Appendix: The imaginary unit of the Dirac equation in spacetime algebra, with a wrong translation and its repair

The derivation in section 2 is wrong. It identifies the imaginary unit i of the Dirac equation with the pseudoscalar I of spacetime algebra, and it concludes that the density of a free positron at rest grows without bound. Equations that rest on this identification carry the letter W.

1. Conventions and the map from columns to multivectors

We set ħ = c = 1 until section 6. The metric is η = diag(1, −1, −1, −1). Greek indices run from 0 to 3, Latin indices from 1 to 3, and repeated indices are summed. Spacetime algebra is the real algebra generated by four vectors with γ_μγ_ν + γ_νγ_μ = 2η_μν, and γ^0 = γ₀, γ^k = −γ_k. Define

I = γ₀γ₁γ₂γ₃,   σ_k = γ_kγ₀,   K = γ₂γ₁ = Iσ₃.   (1)

Then I² = K² = −1. The pseudoscalar I anticommutes with each vector and commutes with each even multivector, that is, with each sum of a scalar, a bivector and a multiple of I. The bivector K commutes with γ₀ and γ₃ and anticommutes with γ₁ and γ₂. The reverse M̃ of a multivector M has its vector factors in the opposite order; reversal changes the sign of bivectors and trivectors and keeps the other grades. The scalar part ⟨M⟩ is unchanged by reversal and by cyclic permutation of factors.

The equation to be translated is

γ^μ(i∂_μ − qA_μ)Ψ = mΨ.   (2)

Here Ψ is a column of four complex functions on flat spacetime, A_μ is a real external potential, m > 0 is the electron mass and q = −e is the electron charge. We write ∇ = γ^μ∂_μ and A = γ^μA_μ. On columns the vectors act as matrices, given here by rows of 2 × 2 blocks, with τ_k the Pauli matrices:

γ₀ = [[1, 0], [0, −1]],   γ_k = [[0, −τ_k], [τ_k, 0]].

We also use γ₅ = [[0, 1], [1, 0]] and Σ_k = [[τ_k, 0], [0, τ_k]]. Multiplication gives σ_k = [[0, τ_k], [τ_k, 0]] and Iσ_k = iΣ_k. The Hermitian conjugate of a multivector is M† = γ₀M̃γ₀.

Fix the column u = (1, 0, 0, 0)ᵀ. An even multivector has eight real coefficients, and its action on u is

ψ = a₀ + a_k Iσ_k + (b₀ + b_k Iσ_k)σ₃,
Ψ = ψu = (a₀ + ia₃, −a₂ + ia₁, b₀ + ib₃, −b₂ + ib₁)ᵀ.   (3)

The eight coefficients are, up to signs, the real and imaginary parts of the four entries. The map Ψ ↔ ψ is therefore one-to-one and linear over the real numbers. Since γ₀u = u, we have γ_μΨ = γ_μψγ₀u, and γ_μψγ₀ is even. Hence

γ_μΨ ↔ γ_μψγ₀.   (4)

By (3), Re(u†Mu) = ⟨M⟩ for even M. The adjoint column is Ψ̄ = Ψ†γ₀ = u†ψ̃, so the real quantities Ψ̄γ^μΨ equal ⟨γ^μψγ₀ψ̃⟩. The product ψγ₀ψ̃ is odd and equal to its reverse, which makes it a vector. It is the Dirac current:

J = ψγ₀ψ̃,   J^μ = Ψ̄γ^μΨ.   (5)

The product ψψ̃ is even and equal to its reverse, so it is a scalar plus a multiple of I. Where it is nonzero it defines ρ > 0 and an angle 0 ≤ β < 2π by

ψψ̃ = ρ exp(Iβ),   Ψ̄Ψ = ⟨ψψ̃⟩ = ρ cos β.   (6)

The test case has A = 0, a field ψ independent of position, and the initial value

ψ(0) = √ρ₀ I,   (7)

with a constant density ρ₀ > 0. At t = 0 this gives ψψ̃ = −ρ₀, so that β = π, and J = ρ₀γ₀. Section 5 shows that this state describes a positron at rest.

2. The wrong attempt

The argument runs as follows. The number i squares to −1 and commutes with the Dirac matrices. The pseudoscalar squares to −1 and commutes with each ψ. One is thus led, wrongly, to set

iΨ ↔ Iψ = ψI.   (W1)

The column (i∂_μ − qA_μ)Ψ then corresponds to (∂_μψ)I − qA_μψ. Rule (4) turns (2) into [(∇ψ)I − qAψ]γ₀ = mψ, and multiplication by γ₀ on the right gives

(∇ψ)I − qAψ = mψγ₀.   (W2)

In the test case ∇ = γ₀∂_t, and (W2) becomes ∂_tψ = −mγ₀ψγ₀I. Put ψ = √ρ₀(f + gI) with real functions f and g. Since γ₀Iγ₀ = −I, the equation reduces to

df/dt = −mg,   dg/dt = −mf,

with f(0) = 0 and g(0) = 1. The solution is

ψ_W = √ρ₀ (I cosh mt − sinh mt).   (W3)

For a field of this form, J = ρ₀(f² + g²)γ₀ and ψψ̃ = ρ₀(f² − g² + 2fgI). The latter equals −ρ₀(1 + I sinh 2mt). The wrong answer is therefore

J_W = ρ_Wγ₀,   ρ_W = ρ₀ cosh 2mt,   β_W = π + arctan(sinh 2mt).   (W4)

3. The symptom

The current in (W4) has no spatial part, yet its time component grows. This contradicts the conservation law ∂_μJ^μ = 0, which (2) obeys for real A_μ.

To locate the source, let N stand for either I or K and consider (∇ψ)N − qAψ = mψγ₀. Since N² = −1, this is

∇ψ = −(mψγ₀ + qAψ)N.   (8)

The two candidates differ in a sign: γ₀Nγ₀ = εN, with ε = −1 for I and ε = +1 for K. Differentiating (5) gives two terms, which are equal by reversal and cyclic permutation. With (8),

∂_μJ^μ = 2⟨(∇ψ)γ₀ψ̃⟩ = −2εm⟨ψNψ̃⟩ − 2q⟨AψNγ₀ψ̃⟩.

For both candidates Nγ₀ is a trivector. The product ψNγ₀ψ̃ is then odd and changes sign under reversal, so it is a trivector too, and its product with the vector A has no scalar part. What remains is

∂_μJ^μ = −2εm⟨ψNψ̃⟩.   (9)

For N = I, equation (6) gives ⟨ψIψ̃⟩ = −ρ sin β, and so

∂_μJ^μ = −2mρ sin β.   (W5)

Along (W4) both sides equal 2mρ₀ sinh 2mt. The source vanishes at β = π, so a check of conservation at the initial instant misses the fault. The source appears as soon as β moves away from π.

The same sign spoils the relation between energy and momentum. For A = 0, apply ∇ to (8) and use ∇∇ = □ = ∂_μ∂^μ:

□ψ = −m(∇ψ)γ₀N = m²ψγ₀Nγ₀N = −εm²ψ.   (10)

Each entry of Ψ = ψu obeys the same equation. A plane wave exp(−iEt + ip·x), with p the three-momentum, thus has E² = p² + εm². The choice N = I gives

E² = p² − m².   (W6)

At rest this means E = ±im, which accounts for the real exponentials in (W3).

4. The faulty line

The fault is in (W1); the steps after it follow from it. In the matrices of section 1, I = σ₁σ₂σ₃ = iγ₅, so that

ψIu = Iψu = iγ₅Ψ.   (11)

Multiplication by I therefore represents iγ₅, which multiplies by i and also exchanges the upper and lower halves of the column. Applied to u, equation (W2) reads γ^μ(iγ₅∂_μ − qA_μ)Ψ = mΨ, which is a different equation from (2).

The argument for (W1) tested the wrong commutation property. The image of i has to commute with the operation (4), and that operation contains a factor γ₀ on the right. Under (W1) the two orders give

γ_μ(iΨ) ↔ γ_μψIγ₀,   i(γ_μΨ) ↔ γ_μψγ₀I = −γ_μψIγ₀.

One column would thus have two images of opposite sign.

The rule also fails for a constant phase θ. It sends exp(iθ)Ψ to ψ exp(Iθ), which changes β to β + 2θ. The choice θ = π/2 would take the state (7) from β = π to β = 0 and reverse the sign of Ψ̄Ψ in (6), although a phase leaves Ψ̄Ψ unchanged.

5. The mended derivation

We seek an even N with iΨ ↔ ψN. The case ψ = 1 requires Nu = iu. By (3), this fixes a₃ = 1 and makes the other seven coefficients zero, so N = Iσ₃ = K is the unique solution. It serves for each ψ, because the number i commutes with matrices: iψu = ψ(iu) = ψKu. The correct rule is

iΨ ↔ ψK = ψγ₂γ₁,   (12)

with the factor on the right. Since K commutes with γ₀, this operation commutes with (4). Repeating the steps of section 2 gives the Hestenes form of the Dirac equation,

(∇ψ)γ₂γ₁ − qAψ = mψγ₀.   (13)

Applying both sides to u returns (2), so the two equations are equivalent.

Both symptoms disappear. The product ψKψ̃ changes sign under reversal and has no scalar part, so (9) gives ∂_μJ^μ = 0. With ε = +1, equation (10) gives E² = p² + m². A phase now acts as ψ → ψ exp(Kθ), which leaves ψψ̃, and hence β, unchanged because K̃ = −K.

Where ψψ̃ is nonzero, define R = exp(−Iβ/2)ψ/√ρ. By (6),

ψ = √ρ exp(Iβ/2)R,   RR̃ = 1.   (14)

The map v → RvR̃ takes vectors to vectors and preserves their inner products, so it is a Lorentz transformation. Since I anticommutes with vectors, exp(Iβ/2) v exp(Iβ/2) = v. The angle β therefore drops out of the two products

J = ψγ₀ψ̃ = ρRγ₀R̃,   ψγ₃ψ̃ = ρRγ₃R̃.   (15)

To identify the second, note that γ₅ commutes with ψ and that γ₅u = σ₃u, so γ₅Ψ ↔ ψσ₃. The argument that gave (5) now gives Ψ̄γ^μγ₅Ψ = ⟨γ^μψγ₃ψ̃⟩. The spatial components are Ψ†Σ_kΨ, twice the spin density of the column. Thus Rγ₀R̃ is the unit velocity of the current, ρ is its density in the local rest frame, and the spin of Ψ lies along the unit vector Rγ₃R̃, orthogonal to the velocity.

In the test case (13) becomes ∂_tψ = −mγ₀ψγ₀K. For combinations of I and IK we have γ₀ψγ₀ = −ψ, so that ∂_tψ = mψK. The solution with the initial value (7) is

ψ = √ρ₀ I exp(Kmt).   (16)

Comparison with (14) gives ρ = ρ₀, β = π and R = exp(Kmt) at all times. As R commutes with γ₀ and γ₃, the current is J = ρ₀γ₀ and Rγ₃R̃ = γ₃. The column is i√ρ₀ exp(imt)(0, 0, 1, 0)ᵀ, a solution of negative frequency.

Its reading as a positron follows by charge conjugation. The element σ₁ anticommutes with both K and γ₀. Multiplying (13) by σ₁ on the right therefore shows that ψ_c = ψσ₁ obeys (13) with q replaced by −q. For (16),

ψ_c = √ρ₀ Iσ₁ exp(−Kmt),   Ψ_c = i√ρ₀ exp(−imt)(0, 1, 0, 0)ᵀ.   (17)

This state has charge +e, energy +m, zero momentum and spin −1/2 along the third axis. It is a positron at rest, and its spin is opposite to the vector Rγ₃R̃ of the β = π field (16).

6. The size of the error for the positron at rest

Restore ħ and c, and put ξ = t/t₀ with t₀ = ħ/(mc²) = 1.29 × 10⁻²¹ s. The positron's rest energy is mc² = 511 keV. Equation (W6) replaces it by an imaginary energy of the same modulus, so that E² is too low by 2m²c⁴.

The wrong and the correct column start from the same value and evolve as

Ψ_W = √ρ₀(−sinh ξ, 0, i cosh ξ, 0)ᵀ,   Ψ = √ρ₀(0, 0, i exp(iξ), 0)ᵀ.

Their relative distance D, defined by D² = (Ψ_W − Ψ)†(Ψ_W − Ψ)/ρ₀, obeys

D² = 1 + cosh 2ξ − 2 cosh ξ cos ξ.   (18)

To leading order in small positive ξ, equations (W4) and (18) give D ≈ √2 ξ, β_W − π ≈ 2ξ and ρ_W/ρ₀ − 1 ≈ 2ξ². The column and the angle are thus wrong in first order, and the density in second order. The table evaluates the full expressions. The correct values of its last three columns are 1, 1 and 0 in each row.

ξ | t (s) | ρ_W/ρ₀ | β_W/π | D
0.1 | 1.29 × 10⁻²² | 1.02 | 1.063 | 0.142
0.5 | 6.44 × 10⁻²² | 1.54 | 1.276 | 0.751
1 | 1.29 × 10⁻²¹ | 3.76 | 1.414 | 1.76
2 | 2.58 × 10⁻²¹ | 27.3 | 1.488 | 5.61
3 | 3.86 × 10⁻²¹ | 202 | 1.498 | 14.9

The wrong density has doubled at ξ = (1/2) arcosh 2 = 0.658, that is, after 8.48 × 10⁻²² s. At that moment β_W = 4π/3, and for large ξ it tends to 3π/2. After one period 2πt₀ = 8.09 × 10⁻²¹ s, the correct solution (16) has returned to its initial value, whereas the wrong one has multiplied the density by cosh 4π = 1.43 × 10⁵.

On logarithmic axes, the errors of the column and of the angle start with slope 1, while the error of the density starts far below them with slope 2 and later overtakes both. The curves are D, β_W − π and ρ_W/ρ₀ − 1 from (18) and (W4), drawn for the positron at rest up to one period, ξ = 2π. The error of the angle levels off at π/2, whereas the other two go on to grow exponentially.

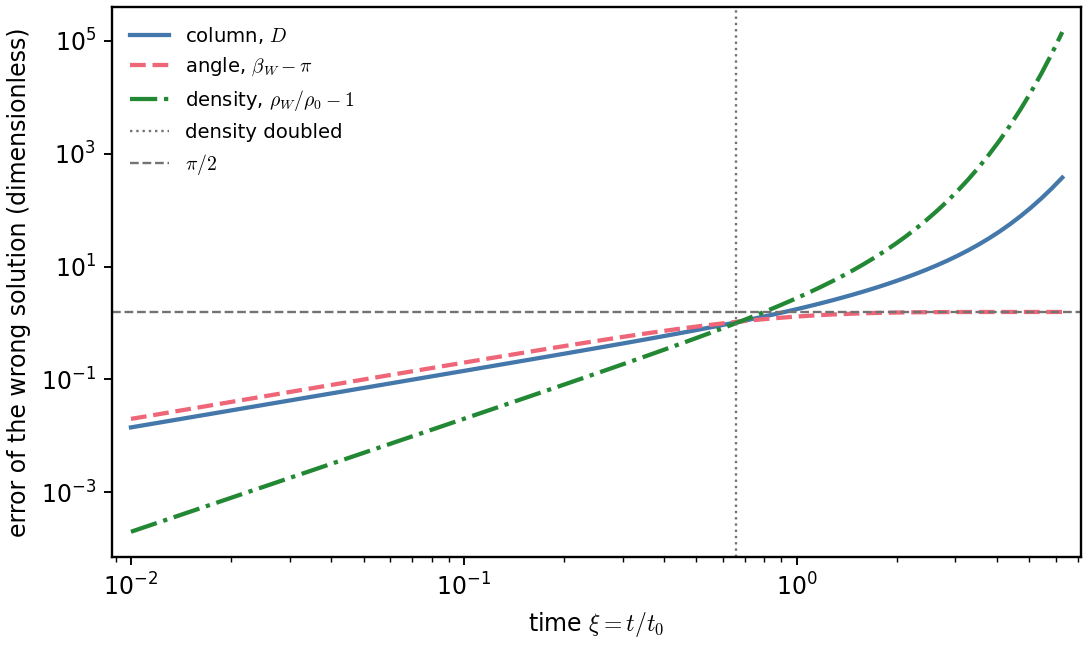

